# Elastic softening and ultrasonic loss from a three-well centre

A tetragonal Jahn–Teller centre in a cubic crystal distorts along $x$, $y$ or $z$, so its smallest model has three states. Take independent centres of density $N$ at fixed temperature $T$, with well energies

$$E_i=-b\left(e_{ii}-\tfrac13\operatorname{tr}e\right),\qquad i=x,y,z,$$

where $e$ is the strain tensor and $b$ a deformation potential. Off-diagonal strains do not enter, so $c_{44}$ is unchanged.

A transverse wave along $[110]$, polarised along $[1\bar10]$, with displacement gradient $\varepsilon$, has $e_{xx}=-e_{yy}=\varepsilon/2$. The host stores the energy density $c'\varepsilon^2/2$, with $c'=(c_{11}-c_{12})/2$. The wells shift to $-s,s,0$, where $s=b\varepsilon/2$. We take $|s|\ll kT$.

## Hopping between wells

Let centres hop from well $i$ to $j$ at the rate $w\exp[(E_i-E_j)/2kT]$. Linearising about the populations $p_i=1/3$ gives, for $P=p_x-p_y$,

$$\tau\dot P=-P+\frac{b\varepsilon}{3kT},\qquad \tau=\frac1{3w}.$$

The stress is $\sigma=c'\varepsilon+N\sum_ip_i\,\partial E_i/\partial\varepsilon=c'\varepsilon-NbP/2$. For $\varepsilon\propto e^{-i\omega t}$,

$$\frac\sigma\varepsilon=c'-\frac{C}{1-i\omega\tau},\qquad C=\frac{Nb^2}{6kT}.$$

The real part gives the softening. With mass density $\rho$, the amplitude attenuation $\alpha$ is the imaginary part of the wavenumber $\omega\sqrt{\rho\varepsilon/\sigma}$. To first order in $C/c'$, with $v=\sqrt{c'/\rho}$,

$$\delta c'=-\frac{C}{1+\omega^2\tau^2},\qquad \alpha=\frac{\omega}{2v}\,\frac{C}{c'}\,\frac{\omega\tau}{1+\omega^2\tau^2}.$$

The static softening $C$ follows a Curie law, $1/T$.

## Tunnelling between wells

Now couple the wells by a strain-independent matrix element $\Gamma>0$ and consider thermal equilibrium:

$$H=\begin{pmatrix}-s&\Gamma&\Gamma\\ \Gamma&s&\Gamma\\ \Gamma&\Gamma&0\end{pmatrix}.$$

The eigenvalues obey $(\lambda+\Gamma)^2(\lambda-2\Gamma)=s^2\lambda$. At zero strain a doublet lies $3\Gamma$ below a singlet. To second order in $s$, for $|s|\ll\Gamma$,

$$\lambda_\pm=-\Gamma\pm\frac{s}{\sqrt3}-\frac{s^2}{9\Gamma},\qquad \lambda_0=2\Gamma+\frac{2s^2}{9\Gamma}.$$

Differentiating the free energy density $-NkT\ln\sum e^{-\lambda/kT}$ twice with respect to $\varepsilon$ gives the static change

$$\delta c'=-Cg,\qquad g=\frac{1+2(1-e^{-\eta})/\eta}{2+e^{-\eta}},\qquad \eta=\frac{3\Gamma}{kT}.$$

For $kT\gg3\Gamma$, $g\to1$, recovering the static hopping result. For $kT\ll3\Gamma$,

$$\delta c'\simeq-\frac{Nb^2}{12kT}-\frac{Nb^2}{18\Gamma}.$$

The Curie term is halved, and a constant Van Vleck term remains.

## Comparison with the general statement

For any levels $\lambda_m$ with populations $p_m$ and a coupling $\varepsilon V$ of zero thermal mean, second-order perturbation theory gives

$$\delta c'=-N\sum_{m,n}|V_{mn}|^2\,\frac{p_m-p_n}{\lambda_n-\lambda_m},$$

with the quotient read as $p_m/kT$ for equal levels.

Here $V=(b/2)\operatorname{diag}(-1,1,0)$. Its squared elements sum to $b^2/6$ within the doublet and to $b^2/6$ in each of the two singlet–doublet blocks; the singlet's diagonal element vanishes. Each doublet state has population $1/(2+e^{-\eta})$, and the sum reproduces $-Cg$.

The halving follows from the mean square coupling: $b^2/6$ per well, but $b^2/12$ per doublet state.

## Numbers for a model acceptor

For a model acceptor in a cubic semiconductor, assume $N$ = 10¹⁷ cm⁻³, $b$ = 1 eV, $c'$ = 30 GPa and $\rho$ = 5000 kg/m³. Then $v$ = 2450 m/s.

With hopping at 10 K and an assumed $\tau$ = 1 ns, $C$ = 3.10 MPa. A 100 MHz wave has $\omega\tau$ = 0.628, a softening of 2.22 MPa and $\alpha$ = 0.0597 cm⁻¹, or 0.518 dB/cm.

With tunnelling and an assumed $\Gamma$ = 0.3 meV, the model's static softening is:

| $T$ (K) | $\eta$ | $C$ (MPa) | $g$ | $Cg$ (MPa) |
|---|---|---|---|---|
| 50 | 0.209 | 0.620 | 0.998 | 0.618 |
| 5 | 2.09 | 6.20 | 0.866 | 5.37 |
| 0.5 | 20.9 | 62.0 | 0.548 | 34.0 |

Cooling through these temperatures increases the softening while $g$ falls towards $1/2$.

The plot below shows the static softening $Cg$ against temperature, together with its two limiting forms, for $N$ = 10¹⁷ cm⁻³, $b$ = 1 eV and $\Gamma$ = 0.3 meV. Above $T=3\Gamma/k$ = 10.4 K it stays close to the Curie law $C$ of the hopping model. On further cooling the singlet empties, and the curve crosses over to the halved Curie term plus the constant Van Vleck term $Nb^2/18\Gamma$ = 2.97 MPa.

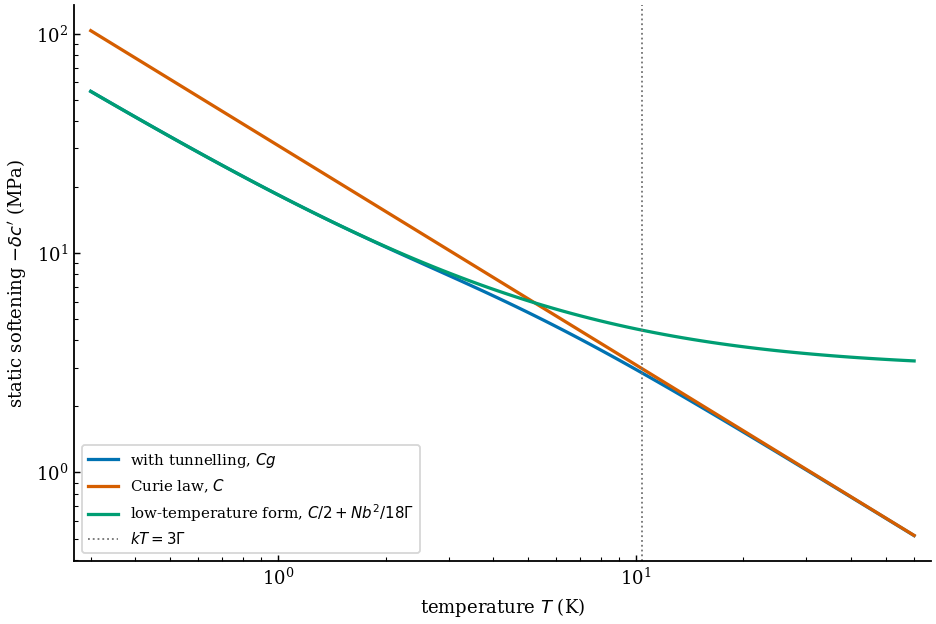

